# Second-order Langmuir uptake of oxygen on clean germanium

When an O$_2$ molecule needs two empty sites to adsorb as two atoms, the oxygen coverage $\theta$ of an initially clean surface under constant flux follows

$$
\theta(t)=\frac{u}{1+u},\qquad u=\frac{2s_0Ft}{N_s}.
$$

Here $F$ is the number of O$_2$ molecules striking unit area per unit time, $N_s$ is the number of adsorption sites per unit area, and $s_0$ is the sticking probability on the clean surface. The coverage is the number of adsorbed oxygen **atoms** divided by the number of sites, so $\theta=1$ means one atom on every site.

## Premises

1. **Sites.** The Ge surface offers equivalent sites, each holding at most one oxygen atom. At $t=0$ all are empty.
2. **Adsorption step.** An arriving molecule meets one pair of neighbouring sites, chosen without regard to occupation. If both sites are empty, it dissociates with probability $s_0$ and places one atom on each. Otherwise it returns to the gas.
3. **Random arrangement.** Between adsorption events the adatoms rearrange so that all arrangements of a given number of adatoms on the sites are equally likely.
4. **No other channels.** Oxygen neither desorbs nor moves below the surface, and no other species occupies sites.
5. **Large surface.** The number of sites is so large that $\theta$ is treated as a continuous variable without fluctuations.
6. **Gas.** The arriving molecules have the velocity distribution of an ideal gas in equilibrium at pressure $p$ and temperature $T$. The probability $s_0$ is constant during the exposure.

## Step 1: the probability of an empty pair

Take $N$ sites carrying $n$ adatoms, with $n\le N-2$. There are $\binom{N}{n}$ arrangements. If a specified pair is to be empty, all $n$ adatoms must lie on the other $N-2$ sites, which can be done in $\binom{N-2}{n}$ ways. By premise 3 these arrangements have equal weight, so

$$
P_{\text{empty pair}}=\frac{\binom{N-2}{n}}{\binom{N}{n}}
=\frac{(N-n)(N-n-1)}{N(N-1)}.
$$

The first factor, $(N-n)/N$, is the probability that one site of the pair is empty. The second, $(N-n-1)/(N-1)$, is the probability that its partner is empty too, given that the first one is.

Now let $N\to\infty$ at fixed $\theta=n/N$. Dividing numerator and denominator by $N^2$ gives

$$
P_{\text{empty pair}}=\frac{(1-\theta)(1-\theta-1/N)}{1-1/N}\;\longrightarrow\;(1-\theta)^2 .
$$

The sticking probability at coverage $\theta$ is the probability of meeting an empty pair times the probability of dissociating there:

$$
S(\theta)=s_0(1-\theta)^2 .
$$

Premise 3 is essential here. If adatoms stayed where they landed, an empty site whose neighbours were all occupied could never be filled, because it would belong to no empty pair. Rearrangement brings separated empty sites together again.

## Step 2: the molecular flux

Let $v$ be the velocity component towards the surface, $m$ the mass of an O$_2$ molecule and $n_g$ the number density of the gas. The Maxwell distribution for one component is

$$
f(v)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\!\left(-\frac{mv^2}{2k_BT}\right).
$$

In a time $\mathrm dt$, molecules with velocity $v>0$ reach unit area from a layer of thickness $v\,\mathrm dt$. Summing over all positive velocities gives

$$
F=n_g\int_0^\infty v f(v)\,\mathrm dv .
$$

With $\int_0^\infty v\,e^{-av^2}\mathrm dv=1/(2a)$ and $a=m/(2k_BT)$, the integral becomes

$$
F=n_g\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
=n_g\sqrt{\frac{k_BT}{2\pi m}} .
$$

The ideal-gas law $n_g=p/(k_BT)$ then yields

$$
F=\frac{p}{\sqrt{2\pi mk_BT}} .
$$

The pressure $p$ in this formula is the partial pressure of O$_2$, since $F$ counts O$_2$ molecules.

## Step 3: the atom balance

Unit area holds $N_s\theta$ oxygen atoms. It is struck by $F$ molecules per unit time, of which the fraction $S(\theta)$ adsorbs. Each adsorbed molecule adds two atoms, and premise 4 excludes losses. Therefore

$$
N_s\frac{\mathrm d\theta}{\mathrm dt}=2F\,S(\theta)=2s_0F(1-\theta)^2 .
$$

The two twos have different origins. The prefactor counts atoms per molecule; the exponent counts the empty sites needed for adsorption.

With the rate constant

$$
k=\frac{2s_0F}{N_s}
$$

the balance reads

$$
\frac{\mathrm d\theta}{\mathrm dt}=k(1-\theta)^2,\qquad \theta(0)=0 .
$$

Since $F$ is a number per area and time, and $N_s$ a number per area, $k$ has the dimension of an inverse time.

## Step 4: integration

For $\theta<1$ the variables can be separated:

$$
\int_0^{\theta}\frac{\mathrm d\theta'}{(1-\theta')^2}=\int_0^t k\,\mathrm dt' .
$$

The antiderivative of $(1-\theta')^{-2}$ is $(1-\theta')^{-1}$. At constant flux this gives

$$
\frac{1}{1-\theta}-1=\frac{\theta}{1-\theta}=kt\equiv u .
$$

Solving $\theta=u(1-\theta)$ for $\theta$ gives

$$
\boxed{\;\theta=\frac{u}{1+u},\qquad u=\frac{2s_0Ft}{N_s}\;}
$$

This value is below 1 for every finite $u$, so the condition used in the separation is met throughout. Differentiation confirms the solution:

$$
\frac{\mathrm d\theta}{\mathrm dt}=\frac{k}{(1+kt)^2}=k(1-\theta)^2,
$$

because $1-\theta=1/(1+kt)$.

## Consequences

### Time to reach a coverage

The integrated equation can be read in the other direction:

$$
t_\theta=\frac{N_s}{2s_0F}\,\frac{\theta}{1-\theta}.
$$

Half coverage is reached at $t_{1/2}=N_s/(2s_0F)$. Coverage $3/4$ needs $3t_{1/2}$, and coverage $9/10$ needs $9t_{1/2}$. The approach to a full layer is slow because the empty fraction falls as $1/(1+u)$.

### Instantaneous and mean sticking

Inserting the solution into $S(\theta)$ gives the sticking probability at time $t$:

$$
S=\frac{s_0}{(1+u)^2}.
$$

The mean over all molecules that have arrived since $t=0$ follows from the atom count. The surface has taken up $N_s\theta/2$ molecules out of $Ft$ arrivals, hence

$$
\bar S=\frac{N_s\theta}{2Ft}=\frac{s_0\theta}{u}=\frac{s_0}{1+u}.
$$

For $u>0$ the mean exceeds the instantaneous value, since it includes the earlier arrivals on a less occupied surface.

### Difference from first-order uptake

Suppose instead that the rate were proportional to the first power of the empty fraction, with the same initial rate. Then $\mathrm d\theta_1/\mathrm du=1-\theta_1$ and $\theta_1=1-e^{-u}$. The expansions

$$
\theta=u-u^2+\dots,\qquad \theta_1=u-\tfrac12u^2+\dots
$$

agree in first order and differ in second. Because $e^u>1+u$ for $u>0$, the second-order law gives the smaller coverage at every later time.

How far do the two laws separate as the surface fills? The plot shows both coverages against the reduced exposure $u$, with the same initial rate. The curves leave the origin together, but at $u=5$ the first-order coverage has reached 0.99 and the second-order coverage only 0.83.

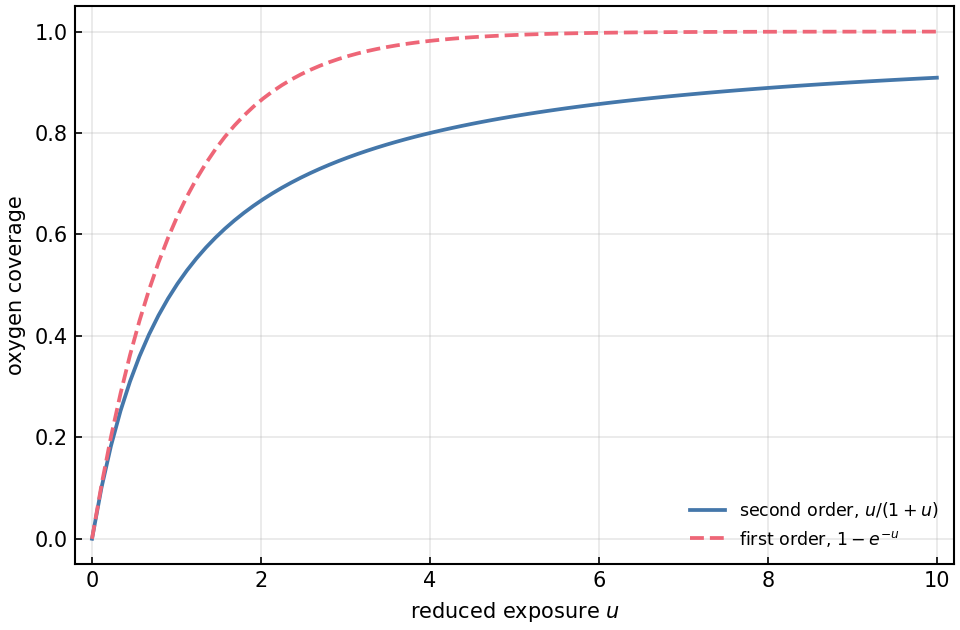

The two laws can be separated by plotting. Second-order uptake makes $\theta/(1-\theta)$ a straight line in $t$ with slope $2s_0F/N_s$. First-order uptake makes $-\ln(1-\theta)$ a straight line.

### Pressure that changes during the transfer

If $F$ depends on time, the separation in Step 4 still holds, and its right-hand side becomes

$$
u(t)=\frac{2s_0}{N_s}\int_0^tF(t')\,\mathrm dt' .
$$

The coverage is again $u/(1+u)$. It depends on the accumulated number of arrivals and not on their order in time.

For a flux that decays as $F=F_0e^{-t/\tau}$ during pump-down, integration gives

$$
u(t)=k_0\tau\left(1-e^{-t/\tau}\right),\qquad k_0=\frac{2s_0F_0}{N_s}.
$$

The coverage then tends to $k_0\tau/(1+k_0\tau)$, which is below a full layer because the total number of arrivals is finite.

## Numerical illustration: a Ge-on-Si wafer in transfer

A wafer carries a closed epitaxial Ge film on Si. The gas meets the Ge surface, so the Si substrate does not enter the balance. The film is clean when the transfer begins, and the residual O$_2$ pressure is constant.

| Quantity | Value | Status |
|---|---|---|
| O$_2$ partial pressure $p$ | 10⁻⁵ Pa | given |
| gas temperature $T$ | 300 K | given |
| molecular mass $m$ | 32.0 amu | given |
| transfer time $t$ | 300 s | given |
| site density $N_s$ | 6 × 10¹⁴ cm$^{-2}$ | assumed |
| initial sticking probability $s_0$ | 0.02 | assumed |

The flux formula gives

$F=p/\sqrt{2\pi mk_BT}=$ 2.69 × 10¹³ cm$^{-2}$ s$^{-1}$.

The reduced exposure is

$u=2s_0Ft/N_s=$ 0.538,

and the coverage at the end of the transfer is

$\theta=u/(1+u)=$ 0.350.

This corresponds to $N_s\theta=$ 2.10 × 10¹⁴ oxygen atoms per cm$^2$. Extending the initial rate over the whole transfer would give $\theta=u$, which is too large by the factor $1+u=$ 1.54. The sticking probability has fallen from 0.02 to $s_0/(1+u)^2=$ 0.00846 by the end.

The half-coverage time is $t_{1/2}=$ 558 s. If the coverage must stay at or below 0.05, the transfer may last at most

$t_\theta=t_{1/2}\,\theta/(1-\theta)=$ 29.4 s,

which is shorter than the transfer considered. These results belong to the model surface with the assumed $N_s$ and $s_0$. At fixed transfer time and temperature, $u$ is proportional to $ps_0/N_s$, so halving the O$_2$ pressure halves $u$ and lowers the final coverage to $u/(2+u)=$ 0.212, where $u$ is the value at the original pressure.